# Appendix A. Free Dirac spinors from a boost of the rest frame

A spinor boost written with the full rapidity in its exponent is **wrong**: it yields a spinor that does not solve the Dirac equation at the intended momentum. The equations labelled W below make up this wrong attempt. The equations labelled A are valid.

## A.1 Premises and conventions

The particle is free, has mass $m>0$ and obeys the Dirac equation. Formulas are written with $\hbar=c=1$, the metric is $\mathrm{diag}(1,-1,-1,-1)$, and repeated Greek indices are summed. We use the Dirac representation, in which the Pauli matrices $\boldsymbol\sigma$ give, in $2\times2$ blocks,

$$
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\gamma^0=\beta,\qquad \gamma^i=\beta\alpha_i . \tag{A1}
$$

The four Hermitian matrices $\beta$ and $\alpha_i$ anticommute with one another and square to unity. The momentum is $\mathbf p=p\,\mathbf n$, with $\mathbf n$ a unit vector and $p>0$, and the energy is $E=\sqrt{m^2+p^2}$. A positive-energy plane wave $\psi=u(\mathbf p)\,e^{-iEt+i\mathbf p\cdot\mathbf x}$ solves $(i\gamma^\mu\partial_\mu-m)\psi=0$ when

$$
(\not p-m)\,u(\mathbf p)=0,\qquad
\not p=\gamma^\mu p_\mu=\begin{pmatrix}E&-\boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p&-E\end{pmatrix}. \tag{A2}
$$

Multiplication by $\beta$ turns this into $Hu=Eu$, with $H=\boldsymbol\alpha\cdot\mathbf p+\beta m$. At rest the equation reduces to $\beta u(0)=u(0)$, so that

$$
u(0)=\begin{pmatrix}\chi\\0\end{pmatrix},\qquad \chi^\dagger\chi=1, \tag{A3}
$$

where the two-component spinor $\chi$ specifies the rest-frame spin. Spinors are normalised to $\bar uu=1$, with $\bar u=u^\dagger\beta$. The density and the current are $j^0=u^\dagger u$ and $\mathbf j=u^\dagger\boldsymbol\alpha u$.

The boost $\Lambda$ is active: it carries the four-momentum $(m,\mathbf 0)$ into $(E,\mathbf p)$. It leaves components perpendicular to $\mathbf n$ unchanged and acts on the time component and the component along $\mathbf n$ as

$$
\begin{pmatrix}\cosh\eta&\sinh\eta\\ \sinh\eta&\cosh\eta\end{pmatrix}=e^{\eta K},\qquad
K=\begin{pmatrix}0&1\\1&0\end{pmatrix}. \tag{A4}
$$

The rapidity $\eta$ is therefore related to the energy, momentum and speed by

$$
E=m\cosh\eta,\qquad p=m\sinh\eta,\qquad v=p/E=\tanh\eta . \tag{A5}
$$

The matrix $A=\boldsymbol\alpha\cdot\mathbf n$ is Hermitian and traceless, and $A^2=1$. Separating the even and odd powers in the exponential series gives, for real $\theta$,

$$
e^{\theta A}=\cosh\theta+A\sinh\theta . \tag{A6}
$$

The numerical example is an electron whose kinetic energy equals its rest energy, 511 keV, so that $E=2m$. It has a total energy of 1022 keV, a momentum of 885 keV/$c$, a speed of 0.866 $c$ and a rapidity of 1.317.

## A.2 The wrong attempt

The attempt starts from the form $e^{\eta K}$ of the four-vector boost. The matrix $K$ squares to unity and exchanges the time and longitudinal components, while $A$ squares to unity and couples the upper and lower halves of a spinor. The attempt replaces $K$ by $A$ and keeps the parameter:

$$
S_{\rm w}=e^{\eta A}\qquad\textbf{(wrong)}. \tag{W1}
$$

Equations (A5) and (A6) then give

$$
S_{\rm w}=\cosh\eta+A\sinh\eta=\frac{E+\boldsymbol\alpha\cdot\mathbf p}{m}. \tag{W2}
$$

Applied to the rest spinor, this matrix produces the supposed spinor of momentum $\mathbf p$,

$$
u_{\rm w}=S_{\rm w}u(0)=\frac1m\begin{pmatrix}E\,\chi\\ \boldsymbol\sigma\cdot\mathbf p\,\chi\end{pmatrix}\qquad\textbf{(wrong)}. \tag{W3}
$$

Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ and $\{\sigma_i,\boldsymbol\sigma\cdot\mathbf p\}=2p_i$, where the braces denote the anticommutator, its density and current are

$$
j^0_{\rm w}=\frac{E^2+p^2}{m^2}=\cosh2\eta,\qquad
\mathbf j_{\rm w}=\frac{2E\,\mathbf p}{m^2}=\mathbf n\sinh2\eta\qquad\textbf{(wrong)}. \tag{W4}
$$

For the electron, the wrong answer is a lower half whose norm is 0.866 times that of the upper half, and a density 7 times the rest-frame value.

Three checks fail to expose the error. The matrix $S_{\rm w}$ reduces to the identity at $\eta=0$. Two such matrices for boosts along the same axis multiply by adding their rapidities. The normalisation also comes out as required, because $\bar u_{\rm w}u_{\rm w}=(E^2-p^2)/m^2=1$. All three properties are shared by $e^{\kappa\eta A}$ for any real $\kappa$: the first two follow from the exponential form, and the third from $A\beta=-\beta A$, which implies

$$
e^{\theta A}\beta\,e^{\theta A}=\beta \tag{A7}
$$

for every real $\theta$. These checks thus cannot determine the coefficient of $\eta$.

## A.3 The symptom

Two conditions on the density and current follow from the Dirac equation without any use of a boost. The algebra of the matrices (A1) gives $\{\beta,H\}=2m$ and $\{\alpha_i,H\}=2p_i$. Placing each identity between $u^\dagger$ and $u$, for a solution of $Hu=Eu$, yields $E\,\bar uu=m\,u^\dagger u$ and $E\,u^\dagger\boldsymbol\alpha u=\mathbf p\,u^\dagger u$. With $\bar uu=1$ these become

$$
j^0=\frac Em,\qquad \frac{\mathbf j}{j^0}=\frac{\mathbf p}{E}=v\,\mathbf n . \tag{A8}
$$

The probability in a positive-energy plane wave therefore flows at the velocity of the particle. The wrong spinor violates both conditions. Its density is 7, where (A8) requires 2, and its flow speed is

$$
\frac{|\mathbf j_{\rm w}|}{j^0_{\rm w}}=\tanh2\eta=\frac{2v}{1+v^2}. \tag{A9}
$$

**This is the telling symptom: the probability flows at 0.990 $c$, while the momentum and energy in the phase of the wave describe an electron moving at 0.866 $c$.** The right-hand side of (A9) is the relativistic sum of two equal collinear velocities $v$. The spinor has thus received the boost twice, whereas the four-momentum has received it once.

Direct substitution confirms the failure. The block form in (A2) gives $\not p\,u_{\rm w}=m\,u(0)$, and hence

$$
(\not p-m)\,u_{\rm w}=m\,[u(0)-u_{\rm w}]
=-\begin{pmatrix}(E-m)\,\chi\\ \boldsymbol\sigma\cdot\mathbf p\,\chi\end{pmatrix}. \tag{A10}
$$

The lower half of this residual has norm $p$, so it is nonzero for a moving particle. Rescaling cannot repair the spinor, since a nonzero constant factor neither removes the residual nor changes the ratio (A9).

## A.4 The faulty line

The faulty line is (W1); the later W equations follow from it by correct algebra. It assigns the coefficient of $\eta$ without imposing the condition that defines a spinor transformation.

To obtain that condition, let $x'=\Lambda x$ and $\psi'(x')=S\psi(x)$, with $S$ a constant invertible matrix. The chain rule gives $\partial_\nu=\Lambda^\mu{}_\nu\,\partial'_\mu$. Inserting $\psi=S^{-1}\psi'$ in the Dirac equation and multiplying from the left by $S$ gives

$$
\left(i\,\Lambda^\mu{}_\nu\,S\gamma^\nu S^{-1}\,\partial'_\mu-m\right)\psi'=0 .
$$

This is the Dirac equation in the primed coordinates when

$$
S^{-1}\gamma^\mu S=\Lambda^\mu{}_\nu\,\gamma^\nu . \tag{A11}
$$

The left-hand side contains two spinor matrices, and the right-hand side contains one four-vector matrix. Each of the two spinor matrices contributes to the rapidity on the right, and (W1) overlooks this doubling.

## A.5 The mended derivation

### The coefficient of the rapidity

Take $S=e^{\kappa\eta A}$ with a real $\kappa$ still to be determined. Define $\gamma_\parallel=\beta A$ and $\gamma_\perp=\beta\,\boldsymbol\alpha\cdot\mathbf e$, where $\mathbf e$ is any unit vector perpendicular to $\mathbf n$. The matrix $A$ anticommutes with both factors of $\gamma_\perp$ and so commutes with their product. Hence $S^{-1}\gamma_\perp S=\gamma_\perp$, and the transverse part of (A11) holds for any $\kappa$.

By contrast, $A$ anticommutes with $\gamma^0$ and with $\gamma_\parallel$. Moving $S^{-1}$ through either matrix reverses the sign of its exponent. With $\gamma^0A=\gamma_\parallel$ and $\gamma_\parallel A=\gamma^0$, we find

$$
\begin{aligned}
S^{-1}\gamma^0S&=\gamma^0e^{2\kappa\eta A}=\gamma^0\cosh2\kappa\eta+\gamma_\parallel\sinh2\kappa\eta,\\
S^{-1}\gamma_\parallel S&=\gamma_\parallel e^{2\kappa\eta A}=\gamma^0\sinh2\kappa\eta+\gamma_\parallel\cosh2\kappa\eta .
\end{aligned} \tag{A12}
$$

Comparison with (A4) and (A11) requires $\sinh2\kappa\eta=\sinh\eta$. The hyperbolic sine is strictly increasing, so $\kappa=1/2$, which also matches the hyperbolic cosines. The spinor boost is

$$
\boxed{\,S=\exp\!\left(\frac\eta2\,\boldsymbol\alpha\cdot\mathbf n\right)=\cosh\frac\eta2+\boldsymbol\alpha\cdot\mathbf n\,\sinh\frac\eta2\,} \tag{A13}
$$

Any two solutions of (A11) differ by a matrix that commutes with all four $\gamma^\mu$. Because the Dirac matrices act irreducibly, Schur's lemma makes this matrix a multiple of the identity. The normalisation $\bar uu=1$ fixes the modulus of that factor, and we choose its phase to be zero.

### The spinor

The half-argument identities $\cosh^2(\eta/2)=(\cosh\eta+1)/2$ and $\sinh^2(\eta/2)=(\cosh\eta-1)/2$, combined with (A5), give

$$
\cosh\frac\eta2=\sqrt{\frac{E+m}{2m}},\qquad
\sinh\frac\eta2=\sqrt{\frac{E-m}{2m}},\qquad
\tanh\frac\eta2=\frac{p}{E+m}. \tag{A14}
$$

The last form uses $p^2=(E-m)(E+m)$. Since $\not p\,\gamma^0=E+\boldsymbol\alpha\cdot\mathbf p$, the boost can be written as

$$
S=\frac{E+m+\boldsymbol\alpha\cdot\mathbf p}{\sqrt{2m(E+m)}}=\frac{\not p\,\gamma^0+m}{\sqrt{2m(E+m)}} . \tag{A15}
$$

On the rest spinor $\gamma^0$ acts as unity, and therefore

$$
\boxed{\,u(\mathbf p)=\frac{(\not p+m)\,u(0)}{\sqrt{2m(E+m)}}
=\sqrt{\frac{E+m}{2m}}\begin{pmatrix}\chi\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix}} \tag{A16}
$$

This spinor solves (A2), because $(\not p-m)(\not p+m)=E^2-p^2-m^2=0$. Its density is $\cosh^2(\eta/2)+\sinh^2(\eta/2)=E/m$, and its current is $2\,\mathbf n\sinh(\eta/2)\cosh(\eta/2)=\mathbf p/m$. Both conditions in (A8) are now met.

### Hermitian but not unitary

The matrix $S$ is the exponential of a Hermitian matrix and is itself Hermitian. Since $A$ is traceless and squares to unity, the eigenvalues of $S$ are $e^{\eta/2}$ and $e^{-\eta/2}$, each occurring twice. For the electron they are 1.93 and 0.518. Their moduli differ from unity, so $S$ is not unitary. Instead,

$$
S^\dagger S=S^2=\frac{E+\boldsymbol\alpha\cdot\mathbf p}{m},\qquad S^\dagger\beta S=\beta , \tag{A17}
$$

where the second relation is (A7). The boost thus preserves $\bar uu$. For the rest spinor, $u(0)^\dagger\boldsymbol\alpha\,u(0)=0$, and the first relation gives

$$
u(\mathbf p)^\dagger u(\mathbf p)=\frac Em\,u(0)^\dagger u(0). \tag{A18}
$$

A region that moves with the particle and has volume $V$ in the rest frame is Lorentz contracted to $Vm/E$. The factor $E/m$ in the density cancels this contraction, so the probability within the region is unchanged.

## A.6 Size of the error

Comparison of (W2) with (A17) shows that $S_{\rm w}=S^2$. The wrong spinor is therefore the correct spinor for rapidity $2\eta$, that is, for the energy and momentum

$$
E'=m\cosh2\eta=m+\frac{2p^2}{m},\qquad p'=m\sinh2\eta=\frac{2Ep}{m}. \tag{A19}
$$

In the example it belongs to an electron of kinetic energy 3066 keV, which is 6 times the intended 511 keV. The table compares the two spinors at $E=2m$, with $r$ the norm of the lower half divided by that of the upper half.

| Quantity | Correct formula | Value | Wrong formula | Value | Wrong/correct |
|---|---|---|---|---|---|
| Component ratio $r$ | $p/(E+m)$ | 0.577 | $p/E$ | 0.866 | 1.50 |
| Density | $E/m$ | 2 | $(E^2+p^2)/m^2$ | 7 | 3.50 |
| Magnitude of the current | $p/m$ | 1.73 | $2Ep/m^2$ | 6.93 | 4 |
| Flow speed in units of $c$ | $v$ | 0.866 | $2v/(1+v^2)$ | 0.990 | 1.14 |

The error can also be measured as an admixture of negative-energy states. Take $u_{\rm w}e^{i\mathbf p\cdot\mathbf x}$ as an initial state of momentum $\mathbf p$. Since $H^2=E^2$, the projector on the eigenvalue $-E$ is $P_-=(1-H/E)/2$. From (W4) and $\bar u_{\rm w}u_{\rm w}=1$ we have $u_{\rm w}^\dagger Hu_{\rm w}=m+2Ep^2/m^2$, so the negative-energy weight is

$$
w_-=\frac{u_{\rm w}^\dagger P_-u_{\rm w}}{u_{\rm w}^\dagger u_{\rm w}}=\frac{m^2(E-m)}{2E\,(E^2+p^2)} . \tag{A20}
$$

For the electron this is 3.57 %, whereas the weight is zero for the spinor (A16). The mean energy of the wrong state, $E(1-2w_-)$, is 949 keV instead of 1022 keV.

The error persists at low speed. As $\eta\to0$, the ratio of the wrong density to the correct one is $\cosh2\eta/\cosh\eta=1+\tfrac32\eta^2+O(\eta^4)$, which tends to unity. The corresponding ratios for $r$ and for the flow speed are $(E+m)/E$ and $2/(1+v^2)$, and both tend to 2. In the nonrelativistic limit, the full rapidity thus doubles both the lower components and the probability current.

The ratio of the wrong value to the correct one is plotted for each of the four quantities in the table against the kinetic energy in units of the rest energy, with the example $E=2m$ marked. At low energy only the density comes out nearly right, while the other three ratios approach 2. At high energy the ratios for $r$ and for the flow speed tend to unity, but those for the current and the density grow as $2E/m$, so there is no energy at which all four errors are small.

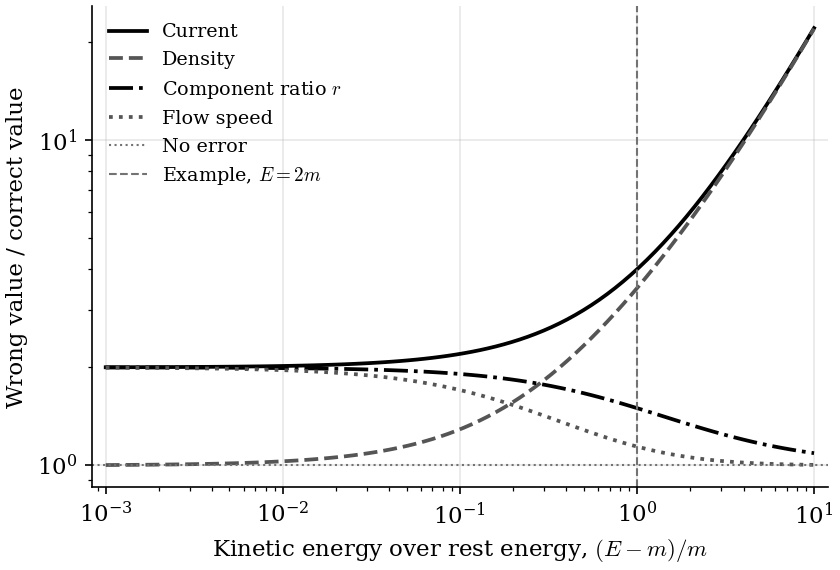

